Appendix: Sensitivity of the saturated current to mobility and injection velocity

A.1 Result and conventions

The saturated current I of a fin pFET depends on the speed at which holes enter the channel and on how many of them scatter back to the source. When the germanium content of a SiGe fin rises, both can change. At fixed charge, temperature and critical length, their small changes combine as

d ln I = B d ln v_T + (1 − B) d ln μ,  B = v/v_T.

Here v_T is the thermal injection velocity, μ the low-field hole mobility, v the mean velocity at the top of the source barrier, and B the ballistic ratio.

The coordinate z runs along the fin from source to drain, with z = 0 at the top of the barrier for holes. The line density p(z) is the number of holes per unit length of fin, summed over the cross-section. The charge per unit length at the barrier top is Q = q p(0), where q is the elementary charge. Currents and fluxes from source to drain are positive, k is the Boltzmann constant, x is the germanium fraction, and d ln X stands for dX/X.

A.2 Premises

(P1) The transport is steady and one-dimensional along z, without generation or recombination of carriers.

(P2) The hole potential energy is flat from z = 0 to z = ℓ, the critical length. In saturation, no hole that has passed z = ℓ returns.

(P3) The holes obey Boltzmann statistics at temperature T. All occupied subbands share one parabolic transport mass m. The holes moving towards the drain and those moving towards the source each have the velocity distribution of half a Maxwellian.

(P4) Over a distance dz, a fraction dz/λ of either stream is turned into the other. The backscattering length λ does not depend on z.

(P5) The same λ and v_T govern diffusion near equilibrium, so that the diffusion coefficient D of the flat region belongs to the low-field mobility μ.

(P6) When x changes, the gate bias is readjusted to keep Q fixed. T and ℓ are also kept fixed.

A.3 Injection velocity

For holes moving towards the drain, the velocity u is positive and has the weight exp[−m u²/(2kT)]. The mean velocity of this stream is

v_T = ∫₀^∞ u exp[−m u²/(2kT)] du / ∫₀^∞ exp[−m u²/(2kT)] du.

The numerator equals kT/m and the denominator equals √(πkT/(2m)). Therefore

v_T = √(2kT/(πm)).  (1)

By symmetry, the stream towards the source has the same mean speed. At fixed temperature, v_T changes through the mass alone.

A.4 The two streams in the critical region

Let F₊ and F₋ be the magnitudes of the fluxes towards drain and source, in holes per unit time. With p₊ and p₋ as the line densities of the two streams,

F₊ = p₊ v_T,  F₋ = p₋ v_T,  p = p₊ + p₋ = (F₊ + F₋)/v_T.  (2)

Across a slice dz, the forward stream loses F₊ dz/λ and gains F₋ dz/λ. The backward stream crosses the slice in the opposite direction, so its balance reads F₋(z) = F₋(z + dz) − F₋ dz/λ + F₊ dz/λ. Both balances give the same slope:

dF₊/dz = −(F₊ − F₋)/λ,
dF₋/dz = −(F₊ − F₋)/λ.  (3)

Subtracting the two lines shows that the net flux J = F₊ − F₋ is constant. The right-hand sides are then the constant −J/λ. Premise P2 supplies the boundary condition F₋(ℓ) = 0, hence F₊(ℓ) = J. Integrating back from ℓ gives

F₋(z) = J (ℓ − z)/λ,
F₊(z) = J [1 + (ℓ − z)/λ].  (4)

Inserting these into (2) gives the density:

p(z) = (J/v_T) [1 + 2(ℓ − z)/λ].  (5)

The density falls linearly towards the drain, with slope dp/dz = −2J/(v_T λ). Comparison with Fick's law, J = −D dp/dz, identifies the diffusion coefficient:

D = v_T λ/2.  (6)

At the barrier top, (5) and (6) yield p(0) = J/v_T + Jℓ/D. The mean velocity there is v = J/p(0), so

1/v = 1/v_T + ℓ/D.  (7)

The first term is the reciprocal velocity for injection without backscattering. The second is the reciprocal velocity for diffusion across the critical length. The saturated current is

I = qJ = q p(0) v = Q v.  (8)

A.5 Ballistic ratio and mobility

Multiplying (7) by v gives

1 = v/v_T + vℓ/D,

and therefore

B = v/v_T,  1 − B = vℓ/D.  (9)

The two terms of (7) thus contribute the shares B and 1 − B to the total 1/v. Inserting (6) gives B = λ/(λ + 2ℓ), which lies between 0 and 1 for positive finite λ and ℓ.

The ratio can also be written with the backscattering coefficient r = F₋(0)/F₊(0). Equation (4) gives r = ℓ/(ℓ + λ), and hence B = (1 − r)/(1 + r).

The mobility enters through the Einstein relation. In equilibrium under a weak electrostatic potential φ(z), the Boltzmann density is proportional to exp[−qφ/(kT)], so dp/dz = −[q/(kT)] p dφ/dz. The drift and diffusion fluxes cancel:

−μ p dφ/dz − D dp/dz = 0.

Substituting the slope of p gives

D = μkT/q.  (10)

At fixed temperature, d ln D = d ln μ.

A.6 The sensitivity relation

With ℓ fixed, the differential of (7) is

−dv/v² = −dv_T/v_T² − ℓ dD/D².

Multiplication by −v gives

dv/v = (v/v_T) dv_T/v_T + (vℓ/D) dD/D.

The two brackets are the shares in (9). Fixed charge in (8) gives d ln I = d ln v, and fixed temperature in (10) gives d ln D = d ln μ. Hence

d ln I = B d ln v_T + (1 − B) d ln μ.  (11)

If the mass is unchanged, (1) gives d ln v_T = 0. A mobility gain is then passed on to the current by the fraction 1 − B.

The role of the fixed quantities becomes visible when they are released. Equations (7), (8) and (10) then give

d ln I = d ln Q + B d ln v_T + (1 − B)(d ln μ + d ln T − d ln ℓ).  (12)

A change of charge enters with weight 1, and a change of critical length with weight −(1 − B). A comparison of two germanium contents isolates (11) when these contributions are absent or have been subtracted.

The coefficient of d ln v_T also depends on the chosen partner variable. By (6), d ln μ = d ln v_T + d ln λ at fixed temperature, which turns (11) into

d ln I = d ln v_T + (1 − B) d ln λ.  (13)

At fixed mobility the injection velocity has weight B; at fixed backscattering length it has weight 1. The two statements agree because raising v_T at fixed mobility requires a shorter λ.

A.7 Mass and scattering as separate causes

Define the momentum relaxation time τ by μ = qτ/m. Equations (6) and (10) then give λ = 2kTτ/(m v_T), which by (1) equals π v_T τ. At fixed temperature,

d ln v_T = −½ d ln m,
d ln μ = d ln τ − d ln m.

Substitution in (11) separates the two causes:

d ln I = (1 − B) d ln τ − (1 − B/2) d ln m.  (14)

Here d ln τ is the full change of τ, including any part that follows from the changed mass.

Let a fraction f of the logarithmic mobility change come from the mass, so that −d ln m = f d ln μ. Then d ln v_T = (f/2) d ln μ, and

S = d ln I/d ln μ = 1 − B + fB/2.  (15)

For f = 0, the mobility change comes from scattering and S = 1 − B. For f = 1, it comes from the mass and S = 1 − B/2. Solving (15) for the ballistic ratio gives B = (1 − S)/(1 − f/2) for f ≠ 2. The measured pair of current and mobility changes therefore determines B once f is known.

Equation (14) also covers a germanium step that lowers the mass but shortens the relaxation time. Write δ = −d ln m > 0 and θ = −d ln τ > 0. The mobility falls if θ > δ. The current rises if (1 − B)θ < (1 − B/2)δ. Both happen together in the window

δ < θ < δ (1 − B/2)/(1 − B).  (16)

For 0 < B < 1 the last factor exceeds 1, so the window is open. Within it, the higher injection velocity outweighs the loss of mobility.

A.8 Finite steps in germanium content

Let indices 1 and 2 denote two compositions, with a = v_T2/v_T1 and g = μ2/μ1. At fixed Q, T and ℓ, the two terms of (7) are divided by a and g. Since their initial shares are B₁ and 1 − B₁,

I₂/I₁ = 1/[B₁/a + (1 − B₁)/g].  (17)

The current ratio is the weighted harmonic mean of the velocity ratio and the mobility ratio. For unchanged mass, a = 1, and the limit g → ∞ gives I₂/I₁ = 1/B₁. This is the ceiling for a gain obtained through mobility at fixed injection velocity.

The logarithm of (17) is

ln(I₂/I₁) = −ln[B₁ exp(−ln a) + (1 − B₁) exp(−ln g)].

The exponential function is convex. By Jensen's inequality, the bracket is at least exp[−B₁ ln a − (1 − B₁) ln g], and therefore

ln(I₂/I₁) ≤ B₁ ln a + (1 − B₁) ln g.  (18)

For 0 < B₁ < 1, equality requires a = g. The linear relation (11), applied to a finite step with the initial B₁, is thus an upper bound. Expansion to second order in the logarithms supplies the correction:

ln(I₂/I₁) ≈ B₁ ln a + (1 − B₁) ln g − ½B₁(1 − B₁)(ln g − ln a)².  (19)

A.9 Numerical illustration: a SiGe fin pFET model

The germanium fraction of a model fin is raised from x₁ = 0.30 to x₂ = 0.40 at T = 300 K. The charge is kept fixed and low enough for Boltzmann statistics; it cancels from the current ratio. All transport parameters are assumed, and the results belong to this model:

- transport mass at x₁: m₁ = 0.25 electron masses (assumed)
- hole mobility at x₁: μ₁ = 200 cm²/(V s) (assumed)
- critical length: ℓ = 8 nm (assumed)
- mass law: m(x) = m₁ exp[−α(x − x₁)], with α = 0.5 (assumed)
- relaxation-time law: τ(x) = τ₁ exp[β(x − x₁)], with β = 1.0 (assumed)

Initial state. Equation (1) gives v_T1 = 1.08 × 10⁷ cm/s, and (10) gives D₁ = 5.17 cm²/s. The backscattering length from (6) is λ₁ = 9.61 nm. Equation (7) then gives v₁ = 4.04 × 10⁶ cm/s, so that

B₁ = 0.375,  1 − B₁ = 0.625.

The mobility carries the larger weight in (11).

Change of composition. The assumed laws raise the mobility by 16.2 % and the injection velocity by 2.53 %. In logarithms, ln g = (α + β)(x₂ − x₁) = 0.150 and ln a = α(x₂ − x₁)/2 = 0.0250. The linear relation gives

B₁ ln a + (1 − B₁) ln g = 0.1031.

Equation (17) gives ln(I₂/I₁) = 0.1012, which lies below the linear value as (18) requires. The second-order formula (19) gives 0.1013. The saturated current rises by 10.7 %, and the ballistic ratio becomes B₂ = 0.405.

Origin of the gain. The same mobility ratio g can be assigned to different causes. Equation (15) gives the initial sensitivity S, and (17) gives the current gain for the full step:

- scattering alone, f = 0: S = 0.625, current gain 9.53 %
- the assumed composition laws, f = α/(α + β) = 0.333: S = 0.687, current gain 10.7 %
- mass alone, f = 1: S = 0.812, current gain 12.9 %

At equal mobility gain, the current gain in this model grows from the first case to the third. The difference comes from the injection velocity, which stays fixed in the first case and rises most in the third.

Mass alone gives a larger current ratio than scattering alone at every mobility ratio g > 1, and the assumed composition laws lie between them. The curves show (17) with a = g^(f/2), at fixed Q, T and ℓ and with the initial ballistic ratio B₁ = 0.375; the vertical line marks the mobility ratio of the model step, g = 1.16. The separation grows with g: at g = 2 the current ratio is 1.45 for scattering alone and 1.73 for mass alone.

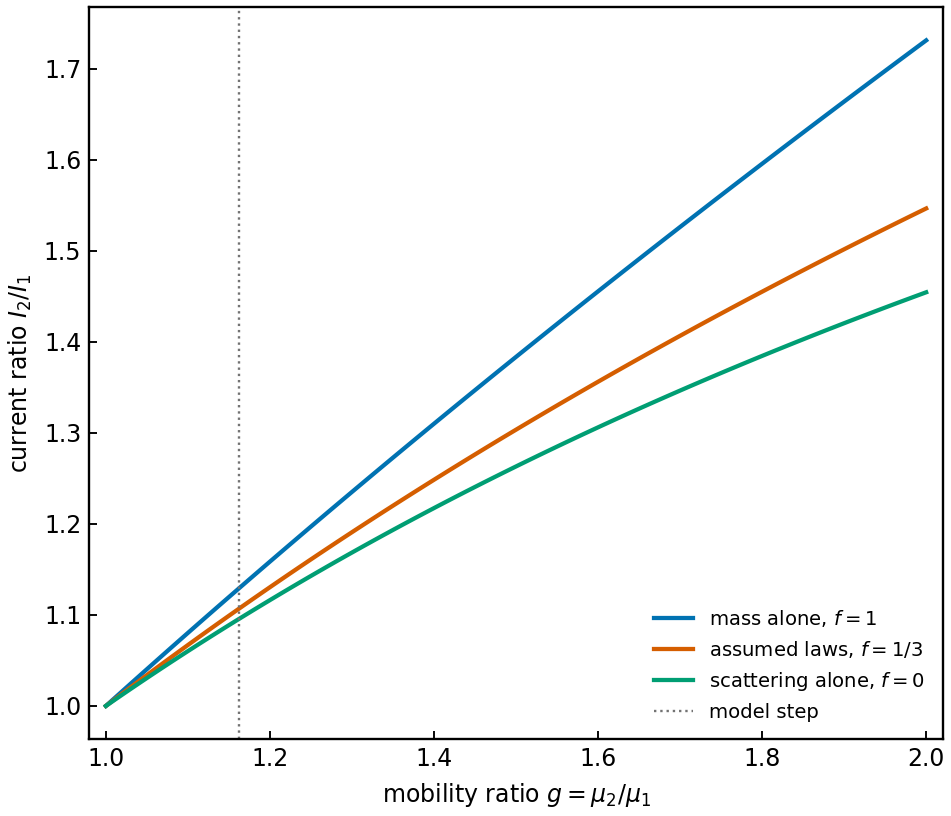

